# How the channel charge of a saturated GaN HEMT responds to a change

A GaN power HEMT with a gate length of 2 µm is biased in saturation. Its channel electrons belong partly to the source terminal and partly to the drain terminal. This page asks one question several times over: **if one condition changes, which way do the two charges move, and by how much?** Each answer is first reasoned out from the charge profile and then calculated.

## Model and conventions

The position $x$ runs from the source end of the gate, $x=0$, to the drain end, $x=L$. The channel potential $V(x)$ is measured from the source end, so $V(0)=0$. The local overdrive is

$$u(x)=V_{GS}-V_T-V(x),$$

with $u_s=u(0)$, $u_d=u(L)$ and $r=u_d/u_s$. All voltages refer to the two ends of the gated channel, so access resistances lie outside the model.

The premises are:

- The gradual-channel relation holds: the electron charge per area has the magnitude $Cu(x)$, with a uniform capacitance per area $C$.
- Transport is by drift, with a mobility $\mu$ that depends on neither position nor field.
- The gate carries no leakage current.
- In saturation $u_d=0$, and the channel keeps the length $L$. The drain voltage in excess of $u_s$ drops beyond $x=L$.

The last premise gives, for $V_{DS}\ge 0$,

$$r=\max\left(1-\frac{V_{DS}}{u_s},\,0\right).$$

Charges $|Q_D|$ and $|Q_S|$ are magnitudes; the electron charges themselves are negative. Terminal currents $i_D$, $i_S$ and $i_G$ count as positive when they flow into the device.

## Why the charge is weighted with position

Let $I(x,t)$ be the conventional current flowing through the channel towards the source. Electrons then move towards the drain, and their conservation reads

$$\frac{\partial I}{\partial x}=-WC\,\frac{\partial u}{\partial t}.$$

Multiply by $x/L$ and integrate over the channel. Integration by parts turns the left side into $I(L,t)-\bar I$, where $\bar I$ is the average of $I$ over $x$. Since $i_D=I(L,t)$,

$$i_D=\bar I-\frac{d|Q_D|}{dt},\qquad |Q_D|=WC\int_0^L\frac{x}{L}\,u\,dx.$$

The weight $1-x/L$ gives in the same way, with $i_S=-I(0,t)$,

$$i_S=-\bar I-\frac{d|Q_S|}{dt},\qquad |Q_S|=WC\int_0^L\left(1-\frac{x}{L}\right)u\,dx.$$

The drift law is $I=-W\mu C\,u\,\partial u/\partial x$. Its average over the channel depends on the end values alone:

$$\bar I=\frac{W\mu C}{2L}\left(u_s^2-u_d^2\right).$$

This linear weighting is the Ward–Dutton partition. An electron near the drain end counts mostly towards the drain, and one in the middle counts half to each terminal.

## The result we use

In the steady state $I$ is the same at every $x$, so $u^2$ falls linearly along the channel. With $\xi=x/L$ and $v=u/u_s$,

$$v^2=1-(1-r^2)\,\xi .$$

Hence $\xi=(1-v^2)/(1-r^2)$ and $d\xi=-2v\,dv/(1-r^2)$. The drain charge becomes

$$\frac{|Q_D|}{WLCu_s}=\frac{2}{(1-r^2)^2}\int_r^1 v^2(1-v^2)\,dv=\frac{4-10r^3+6r^5}{15(1-r^2)^2}.$$

The numerator contains the factor $(1-r)^2$, which cancels. The source charge follows with the weight $1-\xi=(v^2-r^2)/(1-r^2)$:

$$|Q_D|=WLCu_s\,\frac{4+8r+12r^2+6r^3}{15(1+r)^2},$$

$$|Q_S|=WLCu_s\,\frac{6+12r+8r^2+4r^3}{15(1+r)^2}.$$

Their sum is the total channel charge,

$$|Q|=\frac23\,WLCu_s\,\frac{1+r+r^2}{1+r}.$$

In saturation, $r=0$, the drain holds 4/15 and the source 6/15 of $WLCu_s$. The drain share is therefore 2/5 and the source share 3/5.

The mean transit time of an electron is $\tau=|Q|/I$, because the integral of $dx$ over the drift velocity equals the channel charge divided by the current. In saturation the three quantities scale as follows:

$$|Q|=\frac23WLCu_s,\qquad I=\frac{W\mu Cu_s^2}{2L},\qquad \tau=\frac{4L^2}{3\mu u_s}.$$

## Starting point

The gate is 1 mm wide. The source overdrive is 3 V and the drain voltage is 10 V. We assume a capacitance of 0.004 F/m² and a mobility of 1500 cm²/(V s), so the values below are those of the model.

Since $V_{DS}>u_s$, the channel is saturated. The formulas give:

| Quantity | Value |
|---|---|
| Drain charge | 6.40 pC |
| Source charge | 9.60 pC |
| Total charge | 16 pC |
| Channel current | 1.35 A |
| Transit time | 11.9 ps |

Each change below starts from this state and alters one condition.

## Change 1: the drain voltage rises to 20 V

**Reasoning.** The channel is already saturated, so $u_d$ is zero before and after. The overdrive profile depends on $u_s$, $u_d$ and $L$, and none of these moves. Both charges, the current and the transit time should stay where they are.

**Calculation.** The ratio is $r=0$ at both voltages. The drain charge is 6.40 pC, the same as at the start. The added drain voltage drops beyond the end of the channel.

## Change 2: the drain voltage falls to 2.4 V

**Reasoning.** The drain voltage is now below $u_s$, so the drain end of the channel fills with electrons and $r$ becomes positive. Compare the new profile $v$ with the saturated one, $v_0=\sqrt{1-\xi}$. Because $v^2=v_0^2+r^2\xi$, the added overdrive is

$$v-v_0=\frac{r^2\xi}{v+v_0}.$$

It is positive and grows with $\xi$: the numerator rises towards the drain while the denominator falls. Both charges must therefore increase, and more than half of the addition goes to the drain. As the drain began with 2/5, its share must rise.

The size can be bounded too. Since $v\ge v_0$, replacing $v$ by $v_0$ in the denominator gives an upper limit. With the two weights, the limits for the added charge in units of $WLCu_s$ are

$$\frac{r^2}{2}\int_0^1\frac{\xi^2\,d\xi}{\sqrt{1-\xi}}=\frac{8}{15}r^2,\qquad \frac{r^2}{2}\int_0^1\xi\sqrt{1-\xi}\,d\xi=\frac{2}{15}r^2 .$$

Relative to the saturated values 4/15 and 6/15, the drain charge rises by less than $2r^2$ and the source charge by less than $r^2/3$. Here $r$ is 0.200, so the limits are 8 % and 1.33 %.

**Calculation.** The full formulas give a drain charge of 6.81 pC, a rise of 6.39 %. The source charge becomes 9.72 pC, a rise of 1.30 %. The drain share moves from 40 % to 41.2 %.

The current carries the factor $1-r^2$ and falls by 4 %. More charge and less current together lengthen the transit time by 7.64 %.

**What the quadratic start means.** Neither charge has a term linear in $r$ near saturation. Since $u_d=u_s-V_{DS}$ there, the derivatives of both charges with respect to the drain voltage go to zero as saturation is approached. They are zero inside saturation, so these capacitances are continuous at its edge.

## Change 3: the drain voltage goes to zero

**Reasoning.** With no voltage along the channel, the overdrive is $u_s$ everywhere. A uniform charge is symmetric about the middle of the gate, so the two terminals must share it equally. The total must rise, because the saturated profile lies below $u_s$ at every point beyond the source end.

**Calculation.** At $r=1$ each terminal holds 1/2 of $WLCu_s$. The drain charge grows by the factor 15/8 to 12 pC. The source charge grows by the factor 5/4 to the same value. The total grows by the factor 3/2.

The path between the two limits has no turning point. The derivative of the drain share is

$$\frac{d}{dr}\frac{|Q_D|}{|Q|}=\frac{r\,(4+7r+4r^2)}{5(1+r)^2(1+r+r^2)^2},$$

which is positive for $r>0$. The share therefore rises steadily from 2/5 to 1/2 as the drain voltage falls from $u_s$ to zero.

The plot below shows both charges against the drain voltage, with the source overdrive held at 3 V and the gate dimensions and capacitance at their starting values. From the common value of 12 pC at zero drain voltage, the drain charge falls further than the source charge. Both curves flatten smoothly as they approach $V_{DS}=u_s$ and stay constant beyond it.

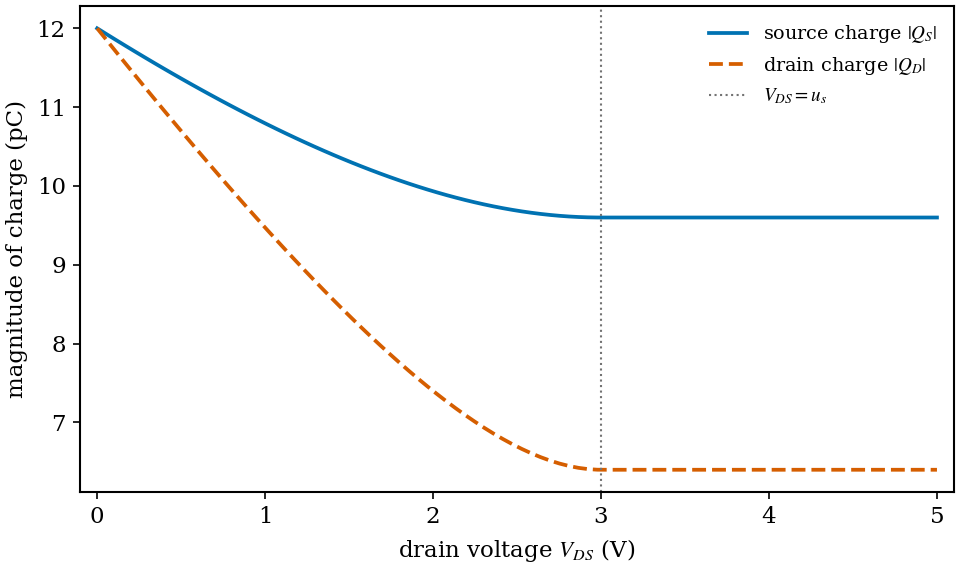

## Change 4: trapped electrons raise the threshold by 0.6 V

The trapped charge is uniform along the gate and keeps its value during the measurement. The gate and drain voltages stay fixed.

**Reasoning.** A higher threshold lowers $u_s$. The drain voltage still exceeds $u_s$, so the channel stays saturated and the normalised profile $\sqrt{1-\xi}$ is unchanged. The split must stay at 2/5 to 3/5. Both charges are proportional to $u_s$, the current to $u_s^2$ and the transit time to $1/u_s$. The overdrive falls to 4/5 of its value, so the charges should fall to 4/5, the current to 16/25, and the transit time should rise to 5/4.

**Calculation.** The new overdrive is 2.40 V. The charges are 5.12 pC at the drain and 7.68 pC at the source, each lower by 20 %. The current falls by 36 % and the transit time rises by 25 %.

## Change 5: the gate capacitance falls to 0.0032 F/m²

This second capacitance is also assumed. The gate voltage is readjusted so that $u_s$ keeps its starting value.

**Reasoning.** The capacitance multiplies the charge at every point by the same factor. It therefore leaves the split alone and lowers both charges in proportion. The current contains $C$ to the first power as well. In the ratio $\tau=|Q|/I$ the capacitance cancels, so the transit time should not move.

**Calculation.** Both charges and the current fall by 20 %. The transit time stays at 11.9 ps.

Changes 4 and 5 remove the same amount of channel charge. They differ in the current: lost overdrive reduces the density and the driving field together, while lost capacitance reduces the density alone.

## Change 6: the gate length falls to 1 µm

**Reasoning.** The overdrive as a function of $x/L$ does not contain $L$, so the split stays. The charge covers half the area and is halved. The field at each $x/L$ doubles, and so does the current. Electrons travel half the distance at twice the velocity, so the transit time should drop to 1/4.

**Calculation.** The drain charge is 3.20 pC and the source charge 4.80 pC. The current is 2.70 A and the transit time 2.96 ps. These values are for the same long-channel premises at the new length.

## Change 7: the mobility is halved along the whole channel

**Reasoning.** It is tempting to expect slower electrons to pile up. But the steady profile follows from the constancy of $u\,du/dx$, and a uniform mobility cancels from it. The ends fix $u_s$ and $u_d$, so the charge between them is fixed too. Both charges stay, the current is halved and the transit time doubles.

**Calculation.** The current becomes 0.675 A and the transit time 23.7 ps. The charges remain at 6.40 pC and 9.60 pC.

## Change 8: the gate voltage starts to rise at 1 V/ns

**Reasoning.** A rising gate voltage calls for more channel electrons, and both terminals supply some. At the source, this supply adds to the electron stream already entering there. At the drain, electrons are held back from the stream that leaves. The source current must therefore grow in magnitude beyond $\bar I$, and the drain current must fall below it. The amounts should stand in the ratio 3 to 2.

**Calculation.** Take the charges from the static profile at each instant; this is the quasi-static premise. In saturation,

$$i_D=\bar I-\frac{4}{15}WLC\,\frac{dV_{GS}}{dt},\qquad i_S=-\bar I-\frac{6}{15}WLC\,\frac{dV_{GS}}{dt}.$$

The drain current lies 2.13 mA below $\bar I$, and the magnitude of the source current lies 3.20 mA above it. The three terminal currents add to zero, so the gate takes in the difference between the two magnitudes, 5.33 mA. During one transit time the gate voltage rises by 11.9 mV.

As the ramp continues, $\bar I$ itself grows with $u_s^2$. The offsets stay constant as long as the channel remains saturated, because both charges are linear in $u_s$.

## Summary

Entries are ratios to the starting point; the drain share is given in percent.

| Change | Drain charge | Source charge | Drain share (%) | Current | Transit time |
|---|---|---|---|---|---|
| 1. Higher drain voltage | 1 | 1 | 40 | 1 | 1 |
| 2. Drain voltage below $u_s$ | 1.06 | 1.01 | 41.2 | 0.960 | 1.08 |
| 3. Zero drain voltage | 1.88 | 1.25 | 50 | 0 | not defined |
| 4. Higher threshold | 0.800 | 0.800 | 40 | 0.640 | 1.25 |
| 5. Lower capacitance | 0.800 | 0.800 | 40 | 0.800 | 1 |
| 6. Shorter gate | 0.500 | 0.500 | 40 | 2 | 0.250 |
| 7. Lower mobility | 1 | 1 | 40 | 0.500 | 2 |

Under the stated premises the static split depends on $r$ alone. A change of overdrive, capacitance, length or uniform mobility that leaves $r=0$ can alter the charges or the current, but it leaves the drain with 2/5 of the channel charge.